# Zero-point Doppler width in hydrogen resonance profiling

In hydrogen resonance profiling we scan the energy of a nitrogen-15 beam across a resonance of the reaction $^{1}\mathrm{H}(^{15}\mathrm{N},\alpha\gamma)^{12}\mathrm{C}$ and count the γ rays. A bound hydrogen atom moves, so the beam energy that brings it to resonance is a random variable. The eight problems below derive its variance, show that the variance stays finite at zero temperature, and evaluate it for a model of Ge–H bonds on Ge(111).

## Notation and premises

The ion has mass $M_1$, speed $v_1$ and laboratory kinetic energy $E=\tfrac12M_1v_1^2$. The hydrogen atom has mass $m_\mathrm{H}$ and velocity $\mathbf u$. The $z$ axis points along the beam, so $u_z>0$ means that the hydrogen moves in the same direction as the ion; $u_\perp$ is its speed across the beam. The resonance energy $E_R$ is the laboratory energy of the ion at resonance with hydrogen **at rest**, and $v_R=\sqrt{2E_R/M_1}$ is the corresponding speed.

The results hold under these premises:

1. The kinematics is nonrelativistic, and the resonance occurs at a fixed centre-of-mass energy.
2. The collision is sudden. The hydrogen nucleus takes part as a free particle with the velocity distribution of the bound atom.
3. The binding is harmonic, and the vibrations are in thermal equilibrium at temperature $T$ before each collision.
4. The hydrogen is slow, $|\mathbf u|\ll v_R$. We work to first order in $\mathbf u$ unless a problem says otherwise.
5. The hydrogen forms a single layer at the surface, and the ions reach it without losing energy.

We write $V$ for the variance of the laboratory energy at resonance and $\sigma=\sqrt V$ for the Doppler width. A Gaussian of standard deviation $\sigma$ has the full width at half maximum (FWHM) $2\sqrt{2\ln2}\,\sigma$.

## Problem 1. Resonance with a moving target

Find the beam energy $E_\mathrm{res}$ at which a hydrogen atom of velocity $\mathbf u$ is at resonance. Express its variance through the motion of the hydrogen.

**Solution.** The centre-of-mass energy is half the reduced mass times the square of the relative speed. Fixing this energy therefore fixes the relative speed, and the case of hydrogen at rest shows that its value is $v_R$. The resonance condition is

$$(v_1-u_z)^2+u_\perp^2=v_R^2 .$$

Its positive root is $v_1=u_z+\sqrt{v_R^2-u_\perp^2}$. Squaring and expanding in the hydrogen velocity gives

$$E_\mathrm{res}=E_R+M_1v_Ru_z+\tfrac12M_1\left(u_z^2-u_\perp^2\right)+O(u^3). \tag{1}$$

To first order the shift is $\delta=M_1v_Ru_z$. An atom that moves away from the incoming ion needs a higher beam energy, and motion across the beam drops out at this order.

In a stationary bound state $\langle u_z\rangle=0$, so the mean of $\delta$ vanishes. With $M_1v_R^2=2E_R$ the variance is

$$V=M_1^2v_R^2\langle u_z^2\rangle=2M_1E_R\langle u_z^2\rangle=4\,\frac{M_1}{m_\mathrm{H}}\,E_RK_z , \tag{2}$$

where $K_z=\tfrac12m_\mathrm{H}\langle u_z^2\rangle$ is the mean kinetic energy of the hydrogen along the beam. The harmonic premise has not been used, so Eq. (2) holds for any binding potential.

## Problem 2. Velocity distribution of a quantum oscillator

A hydrogen atom oscillates along $z$ with angular frequency $\omega$ against a rigid support. Find the distribution of $u_z$ at temperature $T$.

**Solution.** In terms of ladder operators with $[a,a^\dagger]=1$, the velocity is

$$u_z=iu_0\,(a^\dagger-a),\qquad u_0^2=\frac{\hbar\omega}{2m_\mathrm{H}} .$$

Level $n$ is occupied with probability $(1-b)\,b^n$, where $b=e^{-\hbar\omega/k_BT}$. We obtain the distribution from its characteristic function $\chi(q)=\langle e^{iqu_z}\rangle$.

Put $s=q^2u_0^2$. The commutator of $a$ and $a^\dagger$ is a number, so the Baker–Campbell–Hausdorff formula gives

$$e^{iqu_z}=e^{-s/2}\,e^{-qu_0a^\dagger}\,e^{qu_0a}.$$

A diagonal matrix element collects the terms with equal powers of $a^\dagger$ and $a$. Using $\langle n|a^{\dagger k}a^k|n\rangle=n!/(n-k)!$ we find

$$\langle n|e^{iqu_z}|n\rangle=e^{-s/2}\sum_{k=0}^{n}\binom nk\frac{(-s)^k}{k!}=e^{-s/2}L_n(s),$$

where $L_n$ is the Laguerre polynomial. Its generating function, valid for $0\le b<1$, is

$$\sum_{n=0}^\infty b^nL_n(s)=\frac{1}{1-b}\exp\left(-\frac{sb}{1-b}\right).$$

The thermal average is therefore

$$\chi(q)=\exp\left(-\frac{q^2u_0^2}{2}\,\frac{1+b}{1-b}\right).$$

This is the characteristic function of a Gaussian with zero mean. Since $(1+b)/(1-b)=\coth(\hbar\omega/2k_BT)$, the velocity is Gaussian at every temperature, with

$$\langle u_z^2\rangle=\frac{\hbar\omega}{2m_\mathrm{H}}\coth\frac{\hbar\omega}{2k_BT}. \tag{3}$$

## Problem 3. The Doppler variance

(a) Find $V$ for the oscillator aligned with the beam. (b) Take the limits of low and high temperature. (c) Find what the quadratic term of Eq. (1) adds to the mean and variance of $E_\mathrm{res}$ for this oscillator.

**Solution.** (a) The shift $\delta$ is proportional to $u_z$, so it is Gaussian too. Inserting Eq. (3) into Eq. (2) gives the central result:

$$\boxed{V=\frac{M_1}{m_\mathrm{H}}\,E_R\,\hbar\omega\,\coth\frac{\hbar\omega}{2k_BT}} \tag{4}$$

For later use we write it as $V=A\,\varepsilon(\omega)$, with

$$A=\frac{M_1}{m_\mathrm{H}}E_R,\qquad \varepsilon(\omega)=\hbar\omega\coth\frac{\hbar\omega}{2k_BT}.$$

The Doppler width $\sigma=\sqrt{A\varepsilon}$ is thus the geometric mean of an energy set by the beam and an energy set by the vibration.

(b) The mean occupation of the oscillator is $\bar n=1/(e^{\hbar\omega/k_BT}-1)$, and $\coth(\hbar\omega/2k_BT)=1+2\bar n$. Hence

$$V=V_0\,(1+2\bar n),\qquad V_0=A\hbar\omega . \tag{5}$$

As $T\to0$ the occupation vanishes and the width tends to the finite value $\sigma_0=\sqrt{V_0}$.

For the other limit put $y=\hbar\omega/2k_BT$, so that $\varepsilon=2k_BT\,y\coth y$. At small $y$ we have $y\coth y=1+y^2/3+\dots$, and $V$ approaches

$$V_\mathrm{cl}=2Ak_BT . \tag{6}$$

This is also what Eq. (2) gives with the classical equipartition value $K_z=k_BT/2$. The classical variance is independent of $\omega$ and vanishes at $T=0$.

(c) With $u_\perp=0$ the resonance energy is $\tfrac12M_1(v_R+u_z)^2$, which can be written without truncation as

$$E_\mathrm{res}=E_R+\delta+\frac{\delta^2}{4E_R}.$$

A Gaussian has $\langle\delta^3\rangle=0$ and $\langle\delta^4\rangle=3\langle\delta^2\rangle^2$. With $\langle\delta^2\rangle=V$ it follows that

$$\langle E_\mathrm{res}\rangle=E_R+\frac{V}{4E_R},\qquad \operatorname{Var}E_\mathrm{res}=V\left(1+\frac{V}{8E_R^2}\right). \tag{7}$$

## Problem 4. What the width measures

(a) Relate the low-temperature variance $V_0$ to the zero-point motion. (b) Show that a value of $V$ at a known temperature determines $\omega$, and state the condition for a solution to exist.

**Solution.** (a) Equations (2) and (5) give $K_z=\hbar\omega/4$ at $T=0$. This is the kinetic half of the zero-point energy $\hbar\omega/2$.

The displacement operator is $z=z_0(a+a^\dagger)$ with $z_0^2=\hbar/2m_\mathrm{H}\omega$, so $z_0$ is the root-mean-square displacement in the ground state. It obeys $z_0u_0=\hbar/2m_\mathrm{H}$, the lower bound of the uncertainty relation. Eliminating $u_0$ from $V_0=2M_1E_Ru_0^2$ gives

$$V_0=\frac{M_1E_R\,\hbar^2}{2m_\mathrm{H}^2z_0^2}. \tag{8}$$

The low-temperature width measures the zero-point motion along the beam: the more tightly the atom is confined in that direction, the broader the line.

(b) Dividing Eq. (4) by Eq. (6) gives

$$y\coth y=\frac{V}{V_\mathrm{cl}}. \tag{9}$$

The derivative of the left side is $(\sinh2y-2y)/(2\sinh^2y)$, which is positive for $y>0$. The left side therefore rises steadily from 1 and grows without bound. Equation (9) has one positive root if $V>V_\mathrm{cl}$ and none otherwise. The root gives $\hbar\omega=2k_BT\,y$, and the zero-point share of the variance is $V_0/V=\tanh y$.

## Problem 5. Several modes and a tilted beam

(a) Extend Eq. (4) to a hydrogen atom that takes part in several normal modes with frequencies $\omega_j>0$. (b) A bond on a rigid support has a stretching mode $\omega_s$ along its axis and two bending modes of equal frequency $\omega_b$ across it. Find the variance when the beam makes an angle $\theta$ with the bond.

**Solution.** (a) Multiply each atomic displacement by the square root of the atom's mass. An orthogonal transformation of these coordinates turns the harmonic system into independent oscillators of unit mass, with momenta $P_j$. Let $e_j$ be the component of the normalised eigenvector $j$ on the hydrogen coordinate along the beam. Then

$$u_z=\frac{1}{\sqrt{m_\mathrm{H}}}\sum_je_jP_j,\qquad \sum_je_j^2=1 .$$

The thermal state is a product over the modes, so the $P_j$ are independent. By Problem 2 each is Gaussian with $\langle P_j^2\rangle=\varepsilon(\omega_j)/2$. Their weighted sum is Gaussian, and Eq. (2) gives

$$V=A\sum_jc_j\,\varepsilon(\omega_j),\qquad c_j=e_j^2 . \tag{10}$$

(b) Let $\varphi$ be the azimuth of the beam around the bond. The weights are $\cos^2\theta$ for the stretch, and $\sin^2\theta\cos^2\varphi$ and $\sin^2\theta\sin^2\varphi$ for the two bends. The azimuth cancels in the sum:

$$V_\theta=V_s\cos^2\theta+V_b\sin^2\theta, \tag{11}$$

with $V_s=A\varepsilon(\omega_s)$ and $V_b=A\varepsilon(\omega_b)$. A beam along the bond sees $V_s$. A second measurement at a nonzero angle then yields $V_b=(V_\theta-V_s\cos^2\theta)/\sin^2\theta$.

## Problem 6. A support that moves

Bind the hydrogen by a spring of constant $m_\mathrm{H}\omega_s^2$ to a surface atom of mass $M_2$. Bind that atom to a rigid substrate by a spring of constant $M_2\Omega^2$. Both atoms move along the beam, and $\omega_s$ remains the frequency that the hydrogen has when the surface atom is clamped. Find $V$, and reduce it to closed form at $T=0$.

**Solution.** With $r=m_\mathrm{H}/M_2$, the mass-weighted force-constant matrix is

$$D=\begin{pmatrix}\omega_s^2&-\sqrt r\,\omega_s^2\\-\sqrt r\,\omega_s^2&r\omega_s^2+\Omega^2\end{pmatrix}.$$

Its trace is $\tau=(1+r)\omega_s^2+\Omega^2$ and its determinant is $\omega_s^2\Omega^2$, so its eigenvalues are

$$\omega_\pm^2=\tfrac12\left(\tau\pm\sqrt{\tau^2-4\omega_s^2\Omega^2}\right).$$

The weights obey $c_++c_-=1$. They also obey $c_+\omega_+^2+c_-\omega_-^2=\omega_s^2$, which is the hydrogen diagonal element of $D$ written in the eigenbasis. Solving these two equations and using Eq. (10) gives

$$c_+=\frac{\omega_s^2-\omega_-^2}{\omega_+^2-\omega_-^2},\qquad V=A\left[c_+\varepsilon(\omega_+)+c_-\varepsilon(\omega_-)\right]. \tag{12}$$

At $T=0$ the bracket is $\hbar$ times

$$c_+\omega_++c_-\omega_-=\frac{\omega_s^2+\omega_+\omega_-}{\omega_++\omega_-}.$$

The determinant gives $\omega_+\omega_-=\omega_s\Omega$. Adding twice this product to the trace gives $(\omega_++\omega_-)^2=(\omega_s+\Omega)^2+r\omega_s^2$. Therefore

$$V(T=0)=A\hbar\omega_s\left[1+\frac{r\,\omega_s^2}{(\omega_s+\Omega)^2}\right]^{-1/2}. \tag{13}$$

For a given bond spring, releasing the surface atom lowers the zero-point variance. The rigid result $A\hbar\omega_s$ returns for $r\to0$ or $\Omega\to\infty$.

## Problem 7. The yield curve

Take the resonance for hydrogen at rest to be a Lorentzian of FWHM $\Gamma$ in laboratory energy. Give the beam a Gaussian energy spread of standard deviation $\sigma_\mathrm{B}$, independent of the hydrogen motion, and treat all other factors in the yield as constant across the line. Find the line shape and say how $V$ is obtained from it.

**Solution.** Let $x$ be the mean beam energy minus $E_R$. For a sharp beam and hydrogen at rest, the line of unit area is

$$\ell(x)=\frac{\Gamma/2\pi}{x^2+\Gamma^2/4}.$$

The Doppler shift and the beam spread displace this line by independent amounts. The yield $Y(x)$ is therefore the convolution of $\ell$ with two Gaussians. The three Fourier transforms are $e^{-\Gamma|t|/2}$, $e^{-Vt^2/2}$ and $e^{-\sigma_\mathrm{B}^2t^2/2}$, where $t$ is conjugate to energy. Multiplying them and transforming back gives the Voigt profile

$$Y(x)=\frac1\pi\int_0^\infty e^{-Wt^2/2-\Gamma t/2}\cos(xt)\,dt,\qquad W=V+\sigma_\mathrm{B}^2 . \tag{14}$$

Completing the square at $x=0$ gives the peak height

$$Y(0)=\frac{e^{\Gamma^2/8W}}{\sqrt{2\pi W}}\operatorname{erfc}\frac{\Gamma}{\sqrt{8W}} . \tag{15}$$

The FWHM of the yield curve is twice the positive root of $Y(x)=Y(0)/2$.

The product $x^2\ell(x)$ tends to the constant $\Gamma/2\pi$ at large $|x|$. The second moment of $\ell$ thus diverges, and so does that of $Y$. To obtain $V$, we fit Eq. (14) with known $\Gamma$ and subtract the beam variance from the Gaussian parameter: $V=W-\sigma_\mathrm{B}^2$.

## Problem 8. Ge–H bonds on Ge(111)

Nitrogen-15 ions with $E_R$ = 6.385 MeV strike a Ge(111) surface whose Ge–H bonds stand normal to it. At normal incidence the beam is aligned with the bonds. The masses are $M_1$ = 15.000 amu, $m_\mathrm{H}$ = 1.008 amu and, for germanium, $M_2$ = 72.63 amu.

The following are assumed parameters of a model, and the widths that follow from them belong to that model:

- stretching quantum $\hbar\omega_s$ = 250 meV;
- bending quantum $\hbar\omega_b$ = 70 meV;
- resonance width $\Gamma$ = 2 keV;
- beam spread $\sigma_\mathrm{B}$ = 1 keV.

Take the support as rigid except in part (c).

(a) Find the zero-point Doppler width at normal incidence.

(b) Tabulate the width up to 500 K. Compare it with the classical width and with the width for a beam tilted by 60°.

(c) Evaluate the corrections from Eq. (7) and Problem 6. Assume that $\Omega$ equals the transverse optical phonon frequency of bulk Ge, whose wavenumber is 300.9 cm⁻¹ (compiled value at 300 K, Ioffe Institute).

(d) Find the FWHM of the yield curve at 300 K and normal incidence.

(e) Now treat $\omega_s$ as unknown. A made-up fit at 300 K and normal incidence returns $\sqrt W$ = 4.8 keV. Find the stretching quantum and the zero-point share of the variance.

**Solution.** (a) The resonance speed is $v_R$ = 9.06 × 10⁶ m/s, and the zero-point velocity spread is $u_0$ = 3460 m/s. Their ratio $u_0/v_R$ = 3.82 × 10⁻⁴ satisfies premise 4.

The beam factor is $A$ = 95.01 MeV, and Eq. (5) gives $V_0$ = 23.75 keV². The zero-point Doppler width is

**$\sigma_0$ = 4.87 keV, or a FWHM of 11.5 keV.**

By Eqs. (2) and (8), it corresponds to a kinetic energy $K_z$ = 62.5 meV along the beam and a root-mean-square displacement $z_0$ = 0.0911 Å.

(b) Equations (4), (6) and (11) give these values, with all widths in keV.

| $T$ (K) | $\sigma$, normal incidence | Doppler FWHM, normal incidence | Classical $\sqrt{V_\mathrm{cl}}$ | $\sigma$, tilted beam |
|---|---|---|---|---|
| 0 | 4.874 | 11.48 | 0 | 3.306 |
| 100 | 4.874 | 11.48 | 1.280 | 3.306 |
| 300 | 4.874 | 11.48 | 2.216 | 3.412 |
| 500 | 4.889 | 11.51 | 2.861 | 3.662 |

At 300 K the stretching mode has the occupation $\bar n$ = 6.31 × 10⁻⁵, and the width at normal incidence is 2.20 times the classical one. Between 0 and 500 K that width grows by 0.30 %.

The tilted beam gives the bends the weight $\sin^2\theta$ = 0.75. Their smaller quantum makes the line narrower. It also gives them a higher occupation, $\bar n$ = 0.0715 at 300 K, and the tilted width grows by 10.8 % between 0 and 500 K.

Both quantum widths level off at their zero-point values on cooling, while the classical width falls to zero. The figure shows $\sigma$ against $T$ at normal incidence and at $\theta$ = 60°, for $\hbar\omega_s$ = 250 meV and $\hbar\omega_b$ = 70 meV, with the harmonic model continued beyond the table to show the approach to the classical limit. The classical width reaches $\sigma_0$ only at $T=\hbar\omega_s/2k_B$ = 1450 K.

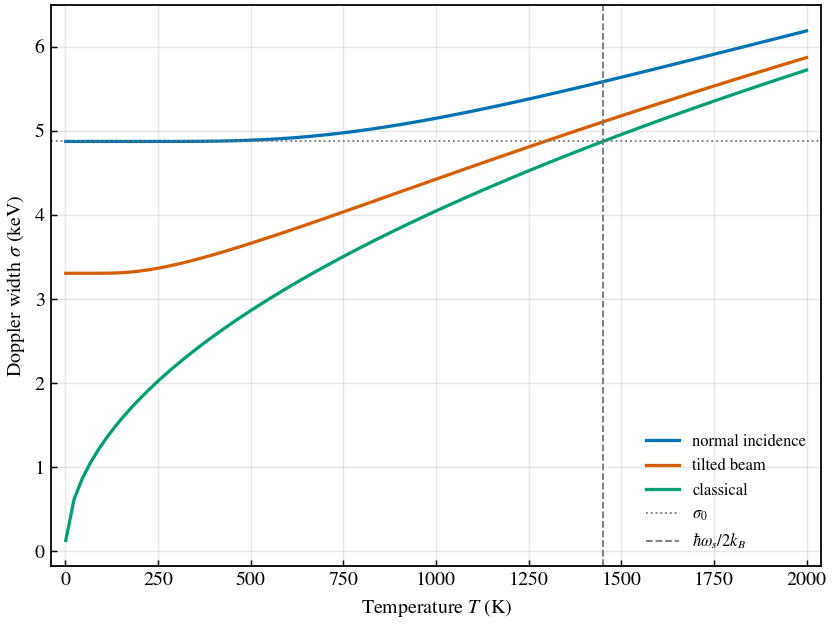

(c) For the stretching motion at $T=0$, Eq. (7) shifts the mean resonance energy by 0.93 eV and raises the variance by the fraction 7.3 × 10⁻⁸.

For the moving Ge atom, $r$ = 0.0139 and $\hbar\Omega$ = 37.3 meV. The normal modes have $\hbar\omega_+$ = 251.8 meV and $\hbar\omega_-$ = 37.0 meV, and the lower one carries the weight $c_-$ = 0.0143. Equation (13) lowers the variance at $T=0$ by 0.52 %. At 300 K, Eq. (12) lies 0.39 % below the rigid result. 

(d) The Gaussian parameter is $W$ = 24.8 keV². Solving $Y(x)=Y(0)/2$ with Eqs. (14) and (15) gives a FWHM of 12.8 keV. The Doppler Gaussian by itself has a FWHM of 11.5 keV, which exceeds both $\Gamma$ and the beam FWHM of 2.35 keV.

(e) Subtracting the beam variance leaves $V$ = 22.0 keV², which by Eq. (2) means $K_z$ = 58.0 meV. The ratio $V/V_\mathrm{cl}$ = 4.49 exceeds 1, so Eq. (9) has a root. It gives $\hbar\omega_s$ = 232 meV.

By Eq. (6), a classical atom would need a temperature of 1350 K to produce this variance. For the quantum oscillator at 300 K, the share $\tanh y$ = 99.97 % of the variance comes from zero-point motion along the Ge–H bond.